# AM-PM conversion by a nonlinear gate capacitance

## 1. Premises and conventions

AM-PM conversion is the dependence of the phase of an output sinusoid on the amplitude of the drive. The circuit: a voltage source feeds a gate node through a resistor, and a nonlinear capacitor joins the node to ground. The output is the node voltage $V_B+v(t)$, where $V_B$ is the bias.

- **P1, charge control.** The gate charge is a smooth, single-valued function of the instantaneous voltage. Let $q(v)$ be its excess over the value at the bias, so $q(0)=0$. Capacitance means the differential capacitance $C(v)=dq/dv$, taken positive over the swing.
- **P2, quadratic law.** Over the swing, $C(v)=C_0+C_1v+C_2v^2$ with real constant coefficients.
- **P3, drive.** The source is $V_B$ plus a sinusoid of peak amplitude $V_s$ and angular frequency $\omega$. The series resistance $R>0$ is linear.
- **P4, harmonic short.** An ideal linear network from node to ground has zero impedance at $n\omega$ for every $n\ge2$. It draws no current at dc or at $\omega$.
- **P5, steady state.** All voltages and currents have period $2\pi/\omega$.

A phasor $X$ stands for $\mathrm{Re}(Xe^{j\omega t})$. Amplitudes are peak values. The phase $\varphi$ is that of the node fundamental minus that of the source, so $\varphi<0$ is a lag. Angles are in radians unless marked as degrees.

## 2. The node voltage is a pure sinusoid

By P5, $v(t)$ has a Fourier series. By P4, its components at $n\ge2$ vanish. A mean value and a fundamental remain.

The capacitor current is $dq/dt$. Its mean is zero, because $q$ is periodic. The shorting network draws no dc either. Hence the mean current in $R$ is zero, the mean node voltage equals $V_B$, and $v$ has zero mean.

Choose the time origin at a maximum of $v$ and put $\theta=\omega t$. The node signal and the source signal are then

$$v=A\cos\theta,\qquad v_s=V_s\cos(\theta-\varphi). \tag{1}$$

Here $A$ is the amplitude at the node. Treat $A$ as the independent variable and solve for $V_s$ and $\varphi$.

## 3. Charge, current and effective capacitance

Integrate P2 from $0$ to $v$:

$$q(v)=C_0v+\tfrac12C_1v^2+\tfrac13C_2v^3. \tag{2}$$

Insert (1) and use

$$\cos^2\theta=\tfrac12(1+\cos2\theta),\qquad \cos^3\theta=\tfrac14(3\cos\theta+\cos3\theta).$$

Collect the harmonics:

$$q=\frac{C_1A^2}{4}+\left(C_0+\frac{C_2A^2}{4}\right)A\cos\theta+\frac{C_1A^2}{4}\cos2\theta+\frac{C_2A^3}{12}\cos3\theta. \tag{3}$$

Differentiate with respect to time:

$$i=-\omega\left(C_0+\frac{C_2A^2}{4}\right)A\sin\theta-\frac{\omega C_1A^2}{2}\sin2\theta-\frac{\omega C_2A^3}{4}\sin3\theta. \tag{4}$$

Neither end of $R$ carries a harmonic voltage. The second and third harmonics of (4) therefore close through the shorting network.

Let $Q_1$ be the coefficient of $\cos\theta$ in the charge, and define $C_{\rm eff}=Q_1/A$. Since $-\sin\theta=\mathrm{Re}(je^{j\theta})$, the fundamental current has the phasor $I_1=j\omega C_{\rm eff}A$, with

$$\boxed{C_{\rm eff}(A)=C_0+\frac{C_2A^2}{4}.} \tag{5}$$

The factor $\tfrac14$ is the product of $\tfrac13$, from integrating $C$ to $q$, and $\tfrac34$, the fundamental content of $\cos^3\theta$. The coefficient $C_1$ is absent because the square of a pure sinusoid has no fundamental. That step rests on P4, which made $v$ a pure sinusoid.

## 4. Effective capacitance as a weighted mean

Drop P2 in this section. The charge $q(A\cos\theta)$ is even in $\theta$, so its Fourier series has no sine terms. The fundamental coefficient is

$$Q_1(A)=\frac2\pi\int_0^\pi q(A\cos\theta)\cos\theta\,d\theta. \tag{6}$$

Integrate by parts. The boundary term $q\sin\theta$ vanishes at both limits, and $dq/d\theta=-A\sin\theta\,C(A\cos\theta)$. Division by $A$ gives

$$C_{\rm eff}(A)=\frac2\pi\int_0^\pi C(A\cos\theta)\sin^2\theta\,d\theta. \tag{7}$$

The weight $(2/\pi)\sin^2\theta$ is non-negative and integrates to 1. Thus $C_{\rm eff}$ is a mean of $C$ over the swing, and it is positive by P1.

Write $\langle\cdot\rangle$ for this mean. The substitution $\theta\to\pi-\theta$ reverses $v$ and preserves the weight, so every odd function of $v$ has zero mean. For the even powers use

$$\int_0^\pi\cos^2\theta\sin^2\theta\,d\theta=\frac\pi8,\qquad \int_0^\pi\cos^4\theta\sin^2\theta\,d\theta=\frac\pi{16}.$$

These give

$$\langle v^2\rangle=\frac{A^2}{4},\qquad \langle v^4\rangle=\frac{A^4}{8}. \tag{8}$$

For the quadratic law, (7) and (8) reproduce (5).

## 5. Node equation at the fundamental

By (1), the source phasor is $V_se^{-j\varphi}$ and the node phasor is $A$. The shorting network draws no fundamental current. Kirchhoff's current law at $\omega$ reads

$$\frac{V_se^{-j\varphi}-A}{R}=j\omega C_{\rm eff}A.$$

Define $x=\omega RC_{\rm eff}(A)$ and rearrange:

$$V_se^{-j\varphi}=A(1+jx). \tag{9}$$

The right side has a positive real part, so its argument is $\arctan x$. Equate arguments and moduli:

$$\varphi=-\arctan x,\qquad V_s=A\sqrt{1+x^2}. \tag{10}$$

Equations (9) and (10) do not use P2; they hold with $C_{\rm eff}$ from (7).

**Uniqueness.** The second relation in (10) is $V_s^2=A^2+(\omega RQ_1)^2$. Differentiate (6) under the integral:

$$\frac{dQ_1}{dA}=\frac2\pi\int_0^\pi C(A\cos\theta)\cos^2\theta\,d\theta>0.$$

Both $A$ and $Q_1$ are positive and increasing, so $V_s$ increases strictly with $A$. Within the range where P1 holds, a given drive therefore fixes a single node amplitude and a single phase.

## 6. The phase shift

Restore P2. Split $x$ into its small-signal value and its change:

$$x=x_0+\delta,\qquad x_0=\omega RC_0,\qquad \delta=\frac{\omega RC_2A^2}{4}. \tag{11}$$

As $A\to0$ the phase tends to $\varphi_0=-\arctan x_0$. The AM-PM shift is $\Delta\varphi=\varphi-\varphi_0$. Both $x_0$ and $x$ are positive, so the subtraction formula for arctangents applies without a branch correction:

$$\Delta\varphi=\arctan x_0-\arctan(x_0+\delta)=-\arctan\frac{\delta}{1+x_0^2+x_0\delta}. \tag{12}$$

Now expand in $\delta$. The derivatives needed are

$$\frac{d}{dx}\arctan x=\frac1{1+x^2},\qquad \frac{d^2}{dx^2}\arctan x=-\frac{2x}{(1+x^2)^2}.$$

Taylor's theorem with the Lagrange remainder gives, for some $\xi$ between $x_0$ and $x_0+\delta$,

$$\Delta\varphi=-\frac{\delta}{1+x_0^2}+\frac{\xi\,\delta^2}{(1+\xi^2)^2}. \tag{13}$$

Call the first term $\Delta\varphi_1$ and insert (11):

$$\boxed{\Delta\varphi\simeq\Delta\varphi_1=-\frac{\omega RC_2A^2/4}{1+(\omega RC_0)^2}.} \tag{14}$$

**Range of validity.** The function $|\xi|/(1+\xi^2)^2$ peaks at $\xi^2=1/3$, where it equals $3\sqrt3/16$. Hence

$$|\Delta\varphi-\Delta\varphi_1|\le\frac{3\sqrt3}{16}\,\delta^2. \tag{15}$$

Relative to $|\Delta\varphi_1|$, this bound is $(3\sqrt3/16)(1+x_0^2)|\delta|$. Result (14) thus holds under P1 to P5 when the change is small in the sense $(1+x_0^2)|\delta|\ll1$.

## 7. Consequences

**Sign.** For $C_2>0$ the effective capacitance grows with amplitude and the lag increases. For $C_2<0$ the lag decreases.

**Dependence on resistance.** Let $\epsilon=C_2A^2/(4C_0)$ be the fractional change of capacitance. Then $\delta=\epsilon x_0$, and

$$\Delta\varphi_1=-\epsilon\,\frac{x_0}{1+x_0^2}.$$

Since $1+x_0^2\ge2x_0$, it follows that $|\Delta\varphi_1|\le|\epsilon|/2$. At fixed node amplitude the largest first-order shift occurs at $\omega RC_0=1$.

**In terms of the drive.** By (10), $V_s^2=(1+x_0^2)A^2+O(A^4)$. Inversion gives $A^2=V_s^2/(1+x_0^2)+O(V_s^4)$. Substitute in (14):

$$\Delta\varphi=-\frac{\omega RC_2V_s^2}{4(1+x_0^2)^2}+O(V_s^4). \tag{16}$$

**Conversion coefficient.** Define the drive level in decibels as $L=20\log_{10}(V_s/V_{\rm ref})$, with any fixed reference $V_{\rm ref}$. Then $dV_s/dL=V_s\ln10/20$. To leading order $\Delta\varphi\propto V_s^2$, so $V_s\,d\varphi/dV_s\simeq2\Delta\varphi_1$. The phase change per decibel is

$$K=\frac{d\varphi}{dL}\simeq\frac{\ln10}{10}\,\Delta\varphi_1. \tag{17}$$

**Accompanying gain change.** The voltage gain is $G=A/V_s$, so $\ln G=-\tfrac12\ln(1+x^2)$. Its derivative with respect to $x$ is $-x/(1+x^2)$. To first order in $\delta$,

$$\Delta\ln G\simeq-\frac{x_0\delta}{1+x_0^2}=x_0\,\Delta\varphi_1. \tag{18}$$

Added lag comes with gain compression, and reduced lag with gain expansion. Multiplication by $20/\ln10$ converts (18) to decibels.

## 8. A smooth curve in place of the quadratic law

Let $C(v)$ have a continuous fourth derivative, with $|C''''|\le M_4$ over the swing. Identify $C_0=C(0)$, $C_1=C'(0)$ and $C_2=C''(0)/2$. Taylor's theorem gives

$$C(v)=C_0+C_1v+C_2v^2+\tfrac16C'''(0)v^3+r(v),\qquad |r|\le\frac{M_4v^4}{24}.$$

Take the mean (7). The odd terms drop out, and (8) bounds the remainder:

$$\left|C_{\rm eff}-C_0-\frac{C_2A^2}{4}\right|\le\frac{M_4A^4}{192}.$$

The slope of $\arctan x$ is at most 1, so an error in $x$ causes a phase error no larger than itself. Add this error to (15):

$$|\Delta\varphi-\Delta\varphi_1|\le B,\qquad B=\frac{\omega RM_4A^4}{192}+\frac{3\sqrt3}{16}\,\delta^2. \tag{19}$$

Both terms of $B$ scale as $A^4$, whereas $\Delta\varphi_1$ scales as $A^2$.

## 9. Model of an accumulation varactor

Assume that the differential capacitance at gate voltage $V$ follows

$$C=C_m+C_d\tanh\frac{V-V_0}{V_w},\qquad C_m>C_d>0,\quad V_w>0. \tag{20}$$

It rises from $C_m-C_d$ on the depletion side to $C_m+C_d$ on the accumulation side, so P1 is met. The transition has centre $V_0$ and voltage scale $V_w$.

Put $s=\tanh[(V_B-V_0)/V_w]$. Each voltage derivative acts as $V_w^{-1}(1-s^2)\,d/ds$. Therefore

$$C_0=C_m+C_ds,\qquad C_1=\frac{C_d(1-s^2)}{V_w},\qquad C_2=-\frac{C_d\,s(1-s^2)}{V_w^2}. \tag{21}$$

- Below the centre, $s<0$ and $C_2>0$: a small drive adds lag. Above the centre the sign reverses.
- At the centre, $C-C_m$ is odd in $v$. By (7), $C_{\rm eff}=C_m$ and $\Delta\varphi=0$ at every amplitude, although $C_1$ is largest there.
- The magnitude of $C_2$ peaks where $1-3s^2=0$, that is, at a distance of 0.658 $V_w$ on either side of the centre.

Two further differentiations of $C''=2C_2$ give

$$C''''=\frac{8C_d}{V_w^4}\,s(1-s^2)(2-3s^2).$$

This vanishes at $s=\pm1$ and is stationary where $2-15s^2+15s^4=0$, that is, at $s^2=(15\pm\sqrt{105})/30$. The smaller root gives the larger magnitude. A bound valid for any swing is thus $M_4=m_4C_d/V_w^4$, with $m_4$ = 4.09.

## 10. Numerical illustration at 5 GHz

Take the assumed model parameters $C_m$ = 600 fF, $C_d$ = 300 fF, $V_w$ = 0.3 V and $R$ = 50 Ω. All results below belong to this model.

Bias the varactor at $V_B-V_0$ = −0.2 V, on the depletion side of the transition, with node amplitude $A$ = 0.1 V.

1. From (21): $s$ = −0.583, $C_0$ = 425 fF, $C_1$ = 0.660 pF/V and $C_2$ = 1.28 pF/V².
2. Small-signal response: $x_0$ = 0.668 and $\varphi_0$ = −33.7°.
3. From (5), the capacitance rises by 3.21 fF. From (11), $\delta$ = 0.00504.
4. From (14): $\Delta\varphi_1$ = −0.200°.
5. From (17) and (18), to leading order: $K$ = −0.0460 degrees per dB, and the gain changes by −0.0202 dB.

The table compares (14) with the shift $\Delta\varphi$ of the full curve (20), found by integrating (7) numerically and inserting the result in (10). The drive $V_s$ comes from the same calculation, and $B$ is the bound (19).

| $V_B-V_0$ (V) | $A$ (V) | $V_s$ (V) | $\Delta\varphi_1$ (deg) | $\Delta\varphi$ (deg) | Absolute difference (deg) | $B$ (deg) |
|---|---|---|---|---|---|---|
| −0.2 | 0.05 | 0.0602 | -0.0499 | -0.0496 | 2.5 × 10⁻⁴ | 4.7 × 10⁻⁴ |
| −0.2 | 0.1 | 0.121 | -0.1996 | -0.1956 | 0.0040 | 0.0076 |
| −0.2 | 0.2 | 0.243 | -0.7984 | -0.7362 | 0.062 | 0.12 |
| 0.2 | 0.1 | 0.157 | 0.1163 | 0.1145 | 0.0018 | 0.0076 |

In each row the difference lies below $B$. Over the first three rows, (14) overestimates the magnitude of the shift by 0.51 %, 2.1 % and 8.5 %.

The last row mirrors the bias of the second to the accumulation side. There $C_2$ has the same magnitude and the opposite sign, while $C_0$ rises to 775 fF and $x_0$ to 1.22. The first-order shift changes from added lag to reduced lag, and the larger denominator $1+x_0^2$ in (14) makes its magnitude smaller by a factor of 1.72.

The AM-PM shift $\Delta\varphi$ of the full curve (20) is plotted against the bias, together with the first-order result (14), for $A$ = 0.1 V and 0.2 V at 5 GHz and $R$ = 50 Ω. It passes through zero at the centre of the transition, and the peak of added lag on the depletion side exceeds the peak of reduced lag on the accumulation side. Result (14) follows the full curve closely at the smaller amplitude and visibly overestimates both peaks at the larger one.

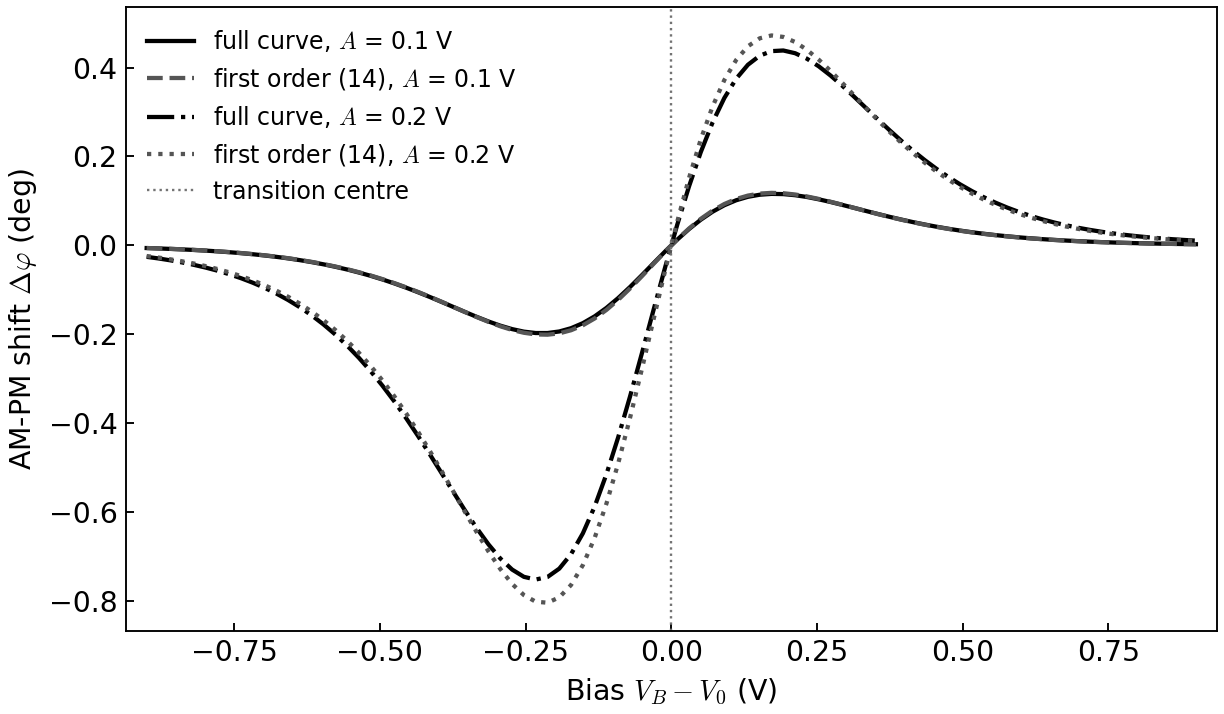

